# Can a second valley state lower the current through a Si/SiGe quantum dot?

**Question.** I am modelling a quantum dot in a Si/SiGe well with two valley states, $a$ and the higher-lying $b$. The source feeds both equally well, but $b$ couples more weakly to the drain. When I raise the bias until $b$ also becomes available, a second path opens. Can the current go down? And is "weaker than $a$" enough, or must $b$ be weaker by some definite factor?

---

**Answer.** Yes, it can go down, but "weaker than $a$" is not enough. If all rates of $a$ and the entry rate of $b$ are equal, the current falls if and only if $b$ empties into the drain at less than half the rate of $a$. Three states suffice to show this.

## The smallest model

The dot is empty ($0$), or holds one electron in $a$, or holds one in $b$. Double occupation is excluded. The premises are:

- Electrons are spinless and tunnel sequentially, with no coherence between $a$ and $b$.
- There is no relaxation between $b$ and $a$.
- The bias is one-way: electrons enter from the source and leave to the drain.
- The tunnel rates do not change with bias.

Let both states fill at rate $\gamma$ when the dot is empty. State $a$ empties at rate $\gamma$, state $b$ at rate $x\gamma$. I count $I$ as positive for electron flow from source to drain, with $e>0$.

**Only $a$ in the window.** The steady state has $p_0=p_a=1/2$, so

$$I_a=\frac{e\gamma}{2}.$$

**Both in the window.** The rate equations are

$$\dot p_a=\gamma p_0-\gamma p_a,\qquad \dot p_b=\gamma p_0-x\gamma p_b .$$

In the steady state $p_a=p_0$ and $p_b=p_0/x$. Normalisation gives $p_0=x/(1+2x)$. Electrons enter at the total rate $2\gamma p_0$, hence

$$I_{ab}=e\gamma\,\frac{2x}{1+2x},\qquad I_{ab}-I_a=e\gamma\,\frac{2x-1}{2(1+2x)} .$$

The sign changes at $x=1/2$.

## Numbers

Take an assumed rate $\gamma=$ 10⁸ s$^{-1}$. Then $I_a=$ 8.01 pA. For three assumed values of $x$:

| $x$ | $I_{ab}$ (pA) | $I_{ab}-I_a$ (pA) |
|---|---|---|
| 0.1 | 2.67 | −5.34 |
| 1/2 | 8.01 | 0 |
| 0.8 | 9.86 | 1.85 |

In the last row $b$ is slower than $a$, yet the current rises. In the first row the current drops to 0.333 of its former value, and the dot spends a fraction 0.833 of the time in $b$.

The current with both states open climbs steadily with $x$ and crosses the single-state value at $x=1/2$: to the left of the crossing, opening $b$ lowers the current, and to the right it raises it. Plotted are $I_{ab}$ against $x$ and the constant $I_a$, with $\gamma$ held at 10⁸ s$^{-1}$.

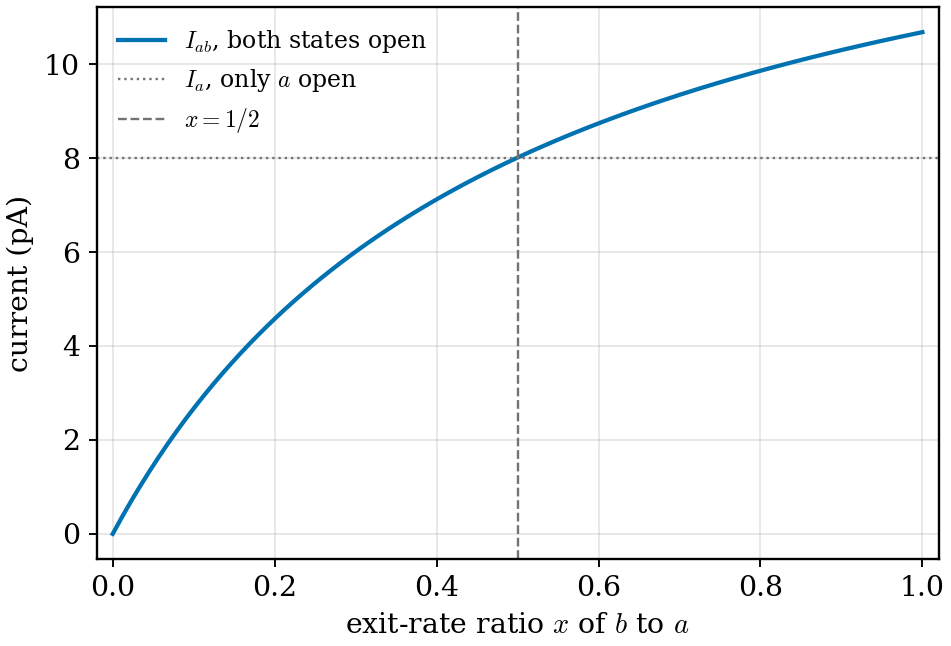

## Why the factor is one half

Follow one electron at a time. With $a$ alone, the mean wait for entry is $1/\gamma$ and the mean stay is $1/\gamma$.

Opening $b$ has two effects:

- The wait for entry shrinks to $1/(2\gamma)$, a gain of $1/(2\gamma)$.
- Half the electrons now enter $b$, so the mean stay becomes $\frac12\left(\frac1\gamma+\frac1{x\gamma}\right)$. For $x<1$ this is a loss of $\frac{1}{2\gamma}\left(\frac1x-1\right)$.

The loss exceeds the gain when $1/x-1>1$, that is, when $x<1/2$.

## Comparison with the general statement

Now let the entry rates be $g_a,g_b$ and the exit rates $\Gamma_a,\Gamma_b$, all positive. The same balance gives $p_a=p_0g_a/\Gamma_a$ and $p_b=p_0g_b/\Gamma_b$, so

$$I_{ab}=\frac{e(g_a+g_b)}{1+g_a/\Gamma_a+g_b/\Gamma_b},\qquad I_a=\frac{e\,g_a\Gamma_a}{g_a+\Gamma_a}.$$

Subtracting, and using $I_a(1+g_a/\Gamma_a)=e g_a$,

$$I_{ab}-I_a=\frac{e\,g_b}{1+g_a/\Gamma_a+g_b/\Gamma_b}\left(1-\frac{I_a}{e\,\Gamma_b}\right).$$

The prefactor is positive. The current therefore falls if and only if

$$\boxed{\;\Gamma_b<\frac{g_a\Gamma_a}{g_a+\Gamma_a}=\frac{I_a}{e}\;}$$

In words: $b$ must empty more slowly than electrons were passing through the dot before $b$ opened.

Setting $g_a=g_b=\Gamma_a=\gamma$ and $\Gamma_b=x\gamma$ returns $x<1/2$, as in the small model. The general form adds two things:

1. **The entry rate $g_b$ is absent from the condition.** It affects the size of the change, not its sign.
2. **The one half belongs to $g_a=\Gamma_a$.** In general the critical ratio is $\Gamma_b/\Gamma_a=g_a/(g_a+\Gamma_a)$, which lies between 0 and 1. For $g_a=\Gamma_a/4$ it is 1/5.

## Is it really negative *differential* conductance?

So far I have compared two plateaus. To obtain a slope, give the source a temperature $T$ and let $f$ be its Fermi occupation at the energy of $b$. State $b$ then fills at $\gamma f$ and can also empty back into the source at $\gamma(1-f)$. I keep the source full at the energy of $a$ and the drain empty at both energies.

Balance for $b$ now reads $p_b(x+1-f)=f p_0$, while $p_a=p_0$ still holds. The current into the drain is $I=e\gamma(p_a+xp_b)$, which gives

$$I(f)=e\gamma\,\frac{1+x-(1-x)f}{2(1+x)-f}.$$

At $f=0$ and $f=1$ this reproduces $I_a$ and $I_{ab}$. Let the voltage $V$ raise the source electrochemical potential by $eV$ with the dot levels and the drain held fixed. Then $df/dV=e f(1-f)/k_BT$ and

$$\frac{dI}{dV}=\frac{e^2\gamma}{k_BT}\,f(1-f)\,\frac{(2x-1)(1+x)}{[2(1+x)-f]^2}.$$

For $x<1/2$ the slope is negative at every $0<f<1$, so the current falls monotonically through the step.

For numbers, assume $T=$ 0.1 K and a valley splitting of 0.2 meV. With the source potential aligned with $b$ ($f=1/2$), the source's empty fraction at the energy of $a$ is 8.3 × 10⁻¹¹, which the model sets to zero. The ratio $\hbar\gamma/k_BT$ is 0.0076, in line with the sequential-tunnelling premise. For $x=$ 0.1 the slope there is

$dI/dV=$ −142 pA/mV.

## A check by reversing the bias

Reverse the bias and keep the same tunnel rates. Now the drain fills $a$ and $b$ at $\gamma$ and $x\gamma$, and both empty into the source at $\gamma$. The magnitude of the current with both states open is

$$|I_{ab}^{\rm rev}|=e\gamma\,\frac{1+x}{2+x}=\frac{e\gamma}{2}+e\gamma\,\frac{x}{2(2+x)},$$

which exceeds the single-state value $e\gamma/2$ for every $x>0$. In this model the drop therefore appears for one bias direction and not for the other: a state that is hard to leave blocks the dot, whereas a state that is merely hard to enter does not.